\section*{Question}

\textbf{Why can two Bloch balls interact in three dimensions but not in seven or nine?}

The states of a qubit fill the unit ball in $\mathbb{R}^3$. Suppose I replace it by the unit ball in $\mathbb{R}^d$, the state space of a spin factor, and let $SO(d)$ rotate it. I combine two such systems so that a joint state is fixed by the statistics of local measurements. For which $d$ can the pair have a reversible interaction such as a CNOT, or a continuous reversible evolution that creates entanglement? I would like to see every step, and to see which probability goes wrong if I copy the two-qubit interaction into $d=7$ or $d=9$.

\section*{Answer}

Under the premises below, a reversible interaction is possible only for $d=1$ and $d=3$, and continuous reversible entangling dynamics only for $d=3$. The proof turns on two Casimir eigenvalues, $d-1$ and $2(d-2)$, which coincide at $d=3$.

\subsection*{Premises}

Let $e_0,e_1,\dots,e_d$ be an orthonormal basis of $\mathbb{R}^{d+1}$. Latin indices run from $1$ to $d$. For $a$ in the span of the $e_i$ write $\hat a=e_0+a$ and $\check a=e_0-a$, and for $O\in O(d)$ write $\hat O=\mathrm{diag}(1,O)$.

\begin{enumerate}
\item \emph{Balls.} A state of one system is a Bloch vector $a$ with $|a|\le1$. Each unit vector $x$ defines a measurement with outcomes $\pm x$ and probabilities $(1\pm x\cdot a)/2$.

\item \emph{Local tomography.} A joint state is a vector of $\mathbb{R}^{d+1}\otimes\mathbb{R}^{d+1}$,
\begin{equation}
\omega=e_0\otimes e_0+a\otimes e_0+e_0\otimes b+\sum_{ij}T_{ij}\,e_i\otimes e_j ,
\end{equation}
with marginal Bloch vectors $a,b$ and correlation matrix $T$. The local outcomes $x,y$ have probability
\begin{equation}\label{prob}
p(x,y)=\tfrac14(\hat x\otimes\hat y)^{\mathsf T}\omega=\tfrac14\left(1+x\cdot a+y\cdot b+x^{\mathsf T}Ty\right).
\end{equation}
Every product $\hat a\otimes\hat b$ is a state.

\item \emph{Reversibility.} The reversible transformations form a group $\mathcal G$ of linear maps that preserve the normalisation $(e_0\otimes e_0)^{\mathsf T}\omega$. It contains $\hat R_1\otimes\hat R_2$ for all $R_1,R_2\in SO(d)$.

\item \emph{Positivity.} For all $G\in\mathcal G$ and all unit vectors $a,b,x,y$,
\begin{equation}\label{pos}
(\hat x\otimes\hat y)^{\mathsf T}\,G\,(\hat a\otimes\hat b)\ge0 .
\end{equation}
\end{enumerate}

Call $G$ \emph{non-interacting} if it is $\hat O_1\otimes\hat O_2$ with $O_1,O_2\in O(d)$, possibly combined with the swap of the two systems. Such a map sends products to products, and each output Bloch vector depends on one input. A CNOT is interacting, because its target output depends on both inputs.

\subsection*{Step 1: the group has a Lie algebra}

The four probabilities $p(\pm x,\pm y)$ are non-negative and sum to one, so each lies in $[0,1]$. The vectors $\hat a$ with $|a|=1$ span $\mathbb{R}^{d+1}$. Hence the matrix elements of all $G\in\mathcal G$, and with them those of all $G^{-1}$, share a common bound. The closure of $\mathcal G$ is therefore a compact matrix group obeying the same premises, and we replace $\mathcal G$ by it.

By Cartan's closed-subgroup theorem, $\mathcal G$ is a Lie group. Its Lie algebra $\mathfrak g$ consists of the $X$ with $e^{tX}\in\mathcal G$ for all real $t$. It is a real vector space, closed under commutators and under conjugation by $\mathcal G$.

Take $X\in\mathfrak g$ and unit vectors $a,b,y$. Since $\check a^{\mathsf T}\hat a=0$, the non-negative function $(\check a\otimes\hat y)^{\mathsf T}e^{tX}(\hat a\otimes\hat b)$ vanishes at $t=0$ and has a minimum there. Thus
\begin{align}
(\check a\otimes\hat y)^{\mathsf T}X\,(\hat a\otimes\hat b)&=0,\label{first}\\
(\check a\otimes\hat y)^{\mathsf T}X^2(\hat a\otimes\hat b)&\ge0.\label{second}
\end{align}
The same relations hold with the roles of the two systems exchanged.

\subsection*{Step 2: the first-order condition fixes the form of a generator}

Fix $y$ and $b$, and contract the second tensor factor:
\begin{equation}
M=(\mathbf 1\otimes\hat y^{\mathsf T})\,X\,(\mathbf 1\otimes\hat b)=\begin{pmatrix}m&u^{\mathsf T}\\ v&D\end{pmatrix}.
\end{equation}
Equation \eqref{first} reads $m+(u-v)\cdot a-a^{\mathsf T}Da=0$ for all unit $a$. The part odd in $a$ gives $u=v$. The even part says that the symmetric part of $D$ is $m$ times the identity. So $M$ lies in the space $L$ spanned by $\mathbf 1$ and the matrices
\begin{equation}
A_{ij}=e_je_i^{\mathsf T}-e_ie_j^{\mathsf T}\quad(i<j),\qquad B_i=e_0e_i^{\mathsf T}+e_ie_0^{\mathsf T}.
\end{equation}
The $A_{ij}$ generate the rotations; Greek indices will label the pairs $i<j$.

Because the $\hat y$ and the $\hat b$ each span $\mathbb{R}^{d+1}$, the first tensor factor of $X$ lies in $L$. The exchanged condition gives the same for the second factor, so $X\in L\otimes L$.

Preservation of the normalisation requires $(e_0\otimes e_0)^{\mathsf T}X=0$. We have $e_0^{\mathsf T}A_\alpha=0$ and $e_0^{\mathsf T}B_i=e_i^{\mathsf T}$. Terms containing an $A_\alpha$ therefore drop out of this condition, while $\mathbf 1\otimes\mathbf 1$, $B_i\otimes\mathbf 1$, $\mathbf 1\otimes B_j$ and $B_i\otimes B_j$ give linearly independent rows. The coefficients of these last terms must vanish.

For $d=1$ there is no $A_\alpha$, so $\mathfrak g=0$. For $d\ge2$ the local generators $A_\alpha\otimes\mathbf 1$ and $\mathbf 1\otimes A_\alpha$ belong to $\mathfrak g$ by premise 3, and we may subtract them from $X$. What remains is an element $X=P+Q+S$ of $\mathfrak g$ with
\begin{equation}\label{form}
P=\sum_{\alpha j}P_{\alpha j}A_\alpha\otimes B_j,\quad
Q=\sum_{i\beta}Q_{i\beta}B_i\otimes A_\beta,\quad
S=\sum_{\alpha\beta}S_{\alpha\beta}A_\alpha\otimes A_\beta .
\end{equation}
Write $\|P\|^2$, $\|Q\|^2$ and $\|S\|^2$ for the sums of the squared coefficients.

\subsection*{Step 3: the second-order condition gives two inequalities}

Put $y=b$ in \eqref{second}, and average over $a$ and $b$ independently and uniformly on the unit sphere. Let $\Pi=\mathbf 1-e_0e_0^{\mathsf T}$. From $\langle a_i\rangle=0$ and $\langle a_ia_j\rangle=\delta_{ij}/d$ we get
\begin{equation}
K=\langle\hat a\hat a^{\mathsf T}\rangle=e_0e_0^{\mathsf T}+\frac{\Pi}{d},\qquad
J=\langle\hat a\check a^{\mathsf T}\rangle=e_0e_0^{\mathsf T}-\frac{\Pi}{d}.
\end{equation}
The averaged condition is $\mathrm{tr}[X^2(J\otimes K)]\ge0$, and its exchanged version is $\mathrm{tr}[X^2(K\otimes J)]\ge0$.

Using $\mathrm{tr}(A_\alpha A_\beta)=-2\delta_{\alpha\beta}$ and $B_iB_j=\delta_{ij}e_0e_0^{\mathsf T}+e_ie_j^{\mathsf T}$, we find
\begin{equation}
\begin{aligned}
\mathrm{tr}(A_\alpha A_\beta K)&=-\frac2d\,\delta_{\alpha\beta},&\qquad \mathrm{tr}(B_iB_jK)&=\frac{d+1}{d}\,\delta_{ij},\\
\mathrm{tr}(A_\alpha A_\beta J)&=\frac2d\,\delta_{\alpha\beta},&\qquad \mathrm{tr}(B_iB_jJ)&=\frac{d-1}{d}\,\delta_{ij}.
\end{aligned}
\end{equation}
The products $A_\alpha B_i$ and $B_iA_\alpha$ have zero diagonal, and $K$ and $J$ are diagonal. All cross terms between $P$, $Q$ and $S$ therefore vanish, which leaves
\begin{align}
\mathrm{tr}[X^2(K\otimes J)]&=\frac{2}{d^2}\Big[(d+1)\|Q\|^2-(d-1)\|P\|^2-2\|S\|^2\Big]\ge0,\label{ineqP}\\
\mathrm{tr}[X^2(J\otimes K)]&=\frac{2}{d^2}\Big[(d+1)\|P\|^2-(d-1)\|Q\|^2-2\|S\|^2\Big]\ge0.\label{ineqQ}
\end{align}
For $d\ge2$, a nonzero $P$ alone violates \eqref{ineqP}, a nonzero $Q$ alone violates \eqref{ineqQ}, and a nonzero $S$ alone violates both. A non-local generator must contain $P$ and $Q$ together.

\subsection*{Step 4: unless $d=3$, local rotations separate $P$ from $Q$}

Define the Casimir map on matrices of one system,
\begin{equation}
\mathcal C(M)=-\sum_\alpha[A_\alpha,[A_\alpha,M]] .
\end{equation}
Since $-A_{ij}^2=e_ie_i^{\mathsf T}+e_je_j^{\mathsf T}$ and each index occurs in $d-1$ pairs,
\begin{equation}\label{squares}
-\sum_\alpha A_\alpha^2=(d-1)\,\Pi .
\end{equation}
With $B_v=\sum_iv_iB_i$, direct multiplication gives $[A_\alpha,B_v]=B_{A_\alpha v}$, so \eqref{squares} determines $\mathcal C(B_i)$.

Next, $A_{ij}$ commutes with $A_{kl}$ unless the two pairs share a single index. There are $2(d-2)$ such pairs $(i,j)$. Each generates with $A_{kl}$ the rotations of three coordinates, for which $-[A_{ij},[A_{ij},A_{kl}]]=A_{kl}$. Hence
\begin{equation}
\mathcal C(B_i)=(d-1)B_i,\qquad \mathcal C(A_\alpha)=2(d-2)A_\alpha .
\end{equation}

Let $\mathcal C_1$ and $\mathcal C_2$ be this map acting on the first and on the second factor. Both are sums of commutators with local generators, so both map $\mathfrak g$ into itself. Applied to $X=P+Q+S$ they give
\begin{equation}\label{split}
\mathcal C_1X-2(d-2)X=(3-d)\,Q,\qquad \mathcal C_2X-2(d-2)X=(3-d)\,P .
\end{equation}
If $d\ne3$, then $P$, $Q$ and $S=X-P-Q$ each belong to $\mathfrak g$. Each has the form \eqref{form} and must satisfy \eqref{ineqP} and \eqref{ineqQ} by itself, so all three vanish. Therefore
\begin{equation}\label{local}
\mathfrak g=\mathrm{span}\{A_\alpha\otimes\mathbf 1,\ \mathbf 1\otimes A_\alpha\}\qquad(d\ne3).
\end{equation}
A continuous path in $\mathcal G$ that starts at the identity stays in the identity component, which is generated by the exponentials of $\mathfrak g$. For $d\ne3$, every continuous reversible evolution thus consists of local rotations and creates no entanglement.

\subsection*{Step 5: discrete gates}

Let $d\ge2$ and $d\ne3$, and take any $G\in\mathcal G$, connected to the identity or not. The basis elements $Z_k$ listed in \eqref{local} obey $\mathrm{tr}(Z_kZ_l)=-2(d+1)\delta_{kl}$. Conjugation by $G$ preserves $\mathfrak g$ and this trace form, so it mixes the $Z_k$ by an orthogonal matrix. Consequently $G$ commutes with
\begin{equation}
N=-\sum_kZ_k^2=(d-1)\,(\Pi\otimes\mathbf 1+\mathbf 1\otimes\Pi).
\end{equation}
The eigenvalue of $N$ is $0$ on the normalisation component, $d-1$ on the marginals $(a,b)$, and $2(d-1)$ on the correlations $T$. These values are distinct for $d\ge2$. So $G$ acts on the marginals by an invertible linear map $(a,b)\mapsto(a',b')$ that does not involve $T$.

Summing \eqref{prob} over $\pm y$ shows that positivity requires $|a'|\le1$ for every product input, and likewise $|b'|\le1$. The same holds for $G^{-1}$. The linear map therefore sends the product of the two balls onto itself, and so sends its extreme points, the pairs of unit vectors, to extreme points.

Write $a'=Ea+Fb$ with $d\times d$ matrices $E$ and $F$. For all unit $a,b$,
\begin{equation}
|Ea|^2+|Fb|^2+2\,a^{\mathsf T}E^{\mathsf T}Fb=1 .
\end{equation}
Replacing $b$ by $-b$ gives $E^{\mathsf T}F=0$. Varying $a$ and $b$ separately then gives $E^{\mathsf T}E=\lambda\mathbf 1$ and $F^{\mathsf T}F=(1-\lambda)\mathbf 1$ with $0\le\lambda\le1$. For $0<\lambda<1$ both matrices would be invertible, contradicting $E^{\mathsf T}F=0$. So one is orthogonal and the other is zero. The same argument applies to $b'$, and invertibility leaves
\begin{equation}
(a',b')=(O_1a,\,O_2b)\quad\text{or}\quad(a',b')=(O_1b,\,O_2a).
\end{equation}

It remains to find the output correlations $T'$ for unit $a,b$. Positivity of \eqref{prob} for all $x$ gives $|a'+T'y|\le1+y\cdot b'$. The two probabilities $p(-a',\pm y)$ sum to $(1-|a'|^2)/2=0$, so each vanishes, which means $a'\cdot(a'+T'y)=1+y\cdot b'$. This is the case of equality in the Cauchy--Schwarz inequality, so
\begin{equation}
a'+T'y=(1+y\cdot b')\,a',\qquad\text{that is,}\qquad T'=a'b'^{\mathsf T}.
\end{equation}
Thus $G(\hat a\otimes\hat b)=\hat a'\otimes\hat b'$. These products span the joint space, so $G$ is non-interacting. No CNOT-type gate exists for $d=2$ or $d\ge4$.

\subsection*{Step 6: both remaining cases occur}

For $d=1$ the ball is the segment $[-1,1]$, a classical bit. The linear map that exchanges the components $b$ and $T$ sends the pure product $(a,b)$, with $a,b=\pm1$, to the pure product $(a,ab)$. This is the classical CNOT. It permutes the four pure products and squares to the identity, so the group it generates obeys all four premises. Since $\mathfrak g=0$, there is no continuous reversible dynamics.

For $d=3$ take two qubits, with $\rho=\frac14\sum_{\mu,\nu=0}^3\omega_{\mu\nu}\,\sigma_\mu\otimes\sigma_\nu$, where $\sigma_0$ is the identity and $\sigma_i$ are the Pauli matrices. Equation \eqref{prob} is then the Born rule, so the unitary conjugations obey \eqref{pos}, and the local ones supply $SO(3)\times SO(3)$.

Consider $U(t)=\exp(-it\,\sigma_1\otimes\sigma_1/2)$. On the coefficients of one qubit, $-\frac i2[\sigma_1,\cdot\,]$ acts as $A_{23}$ and $\frac12\{\sigma_1,\cdot\,\}$ acts as $B_1$. The generator of $U(t)$ is therefore
\begin{equation}\label{qubit}
X_0=P_0+Q_0,\qquad P_0=A_{23}\otimes B_1,\qquad Q_0=B_1\otimes A_{23}.
\end{equation}
From $A_{23}B_1=B_1A_{23}=0$, $A_{23}^3=-A_{23}$ and $B_1^3=B_1$ we get $X_0^3=-X_0$. The exponential series then sums to
\begin{equation}\label{flow}
e^{tX_0}=\mathbf 1+X_0\sin t+X_0^2\,(1-\cos t),
\end{equation}
and the same formula holds for $P_0$. The input $a=b=e_2$ acquires the marginals $a'=b'=e_2\cos t$. The output is a pure quantum state with mixed marginals for $0<t<\pi$, so it is entangled. Up to a phase and local unitaries, $U(\pi/2)$ equals
\begin{equation}
e^{-i\pi(\sigma_0-\sigma_1)\otimes(\sigma_0-\sigma_1)/4}=\frac{\sigma_0+\sigma_1}{2}\otimes\sigma_0+\frac{\sigma_0-\sigma_1}{2}\otimes\sigma_1 ,
\end{equation}
a CNOT controlled in the eigenbasis of $\sigma_1$.

\subsection*{Numerical illustration: $d=7$ and $d=9$}

Equations \eqref{qubit} and \eqref{flow} make sense as matrix formulas for every $d\ge3$. Apply $e^{tX_0}$ to a pure product $\hat a\otimes\hat b$ and ask for the outcomes $x=a$, $y=-b$. The first two terms of \eqref{flow} contribute nothing, and the third gives
\begin{equation}\label{test}
p(a,-b)=\frac{1-\cos t}{4}\Big[(1+a_1^2)(b_2^2+b_3^2)-(a_2^2+a_3^2)(1-b_1^2)\Big].
\end{equation}
The positive term comes from $Q_0$ and the negative one from $P_0$. For $d=3$ the bracket reduces to $2a_1^2(1-b_1^2)\ge0$. Averaging over both spheres, for $e^{tX_0}$ and for $e^{tP_0}$ respectively, gives
\begin{equation}
\langle p\rangle_{X_0}=\frac{1-\cos t}{d^2},\qquad
\langle p\rangle_{P_0}=-\frac{(d-1)(1-\cos t)}{2d^2}.
\end{equation}
At the CNOT value $t=\pi/2$ the numbers are:

\begin{center}
\begin{tabular}{cccc}
\hline
$d$ & $3-d$ & $\langle p\rangle_{X_0}$ & $\langle p\rangle_{P_0}$\\
\hline
$7$ & $-4$ & $0.0204$ & $-0.0612$\\
$9$ & $-6$ & $0.0123$ & $-0.0494$\\
\hline
\end{tabular}
\end{center}

The copied generator $X_0$ passes the averaged test in both dimensions. But $3-d$ is nonzero, so by \eqref{split} any $\mathfrak g$ containing $X_0$ also contains $P_0$, whose mean probability is negative.

The copied gate also violates \eqref{pos} directly. Take $a=e_2$ and point $b$ along $e_4$, a direction that the qubit lacks. At $t=\pi/2$, equation \eqref{test} gives $p(e_2,-e_4)=-0.25$ for both $d=7$ and $d=9$.

The direct violation of \eqref{pos} can be followed by turning $b=e_2\cos\varphi+e_4\sin\varphi$ out of the qubit's three directions: the figure shows \eqref{test} at $t=\pi/2$ for four unit vectors $a$ in the plane of $e_1$ and $e_2$, and the curves are the same for $d=7$ and $d=9$. At $\varphi=0$ both inputs are qubit states and the probability is $a_1^2/2\ge0$, but as $b$ turns towards $e_4$ every curve except that for $a=e_1$ falls below zero. For $a=e_2$ an arbitrarily small tilt already makes the probability negative, and it reaches $-0.25$ at $b=e_4$.

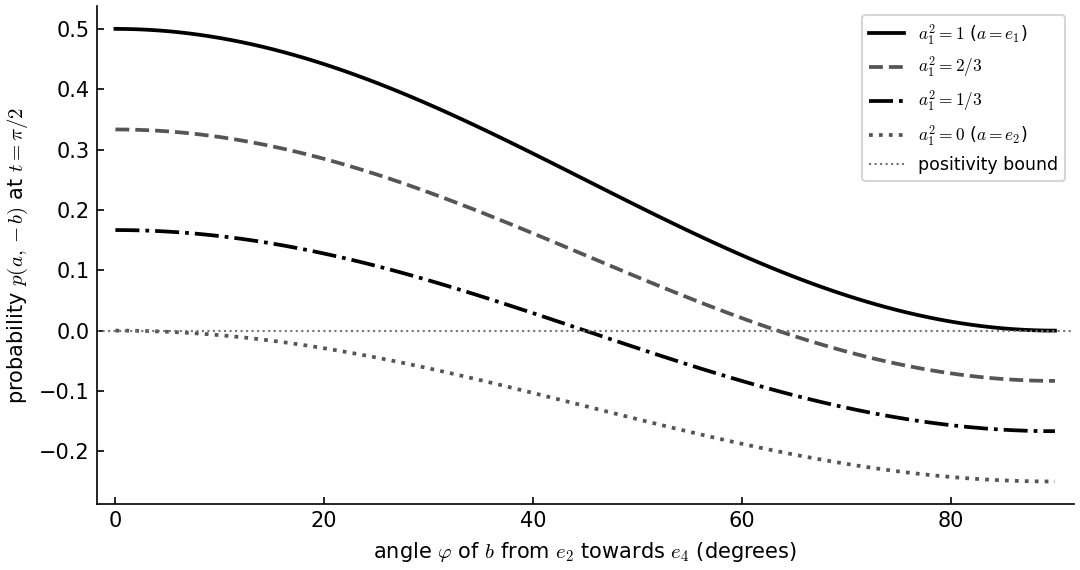

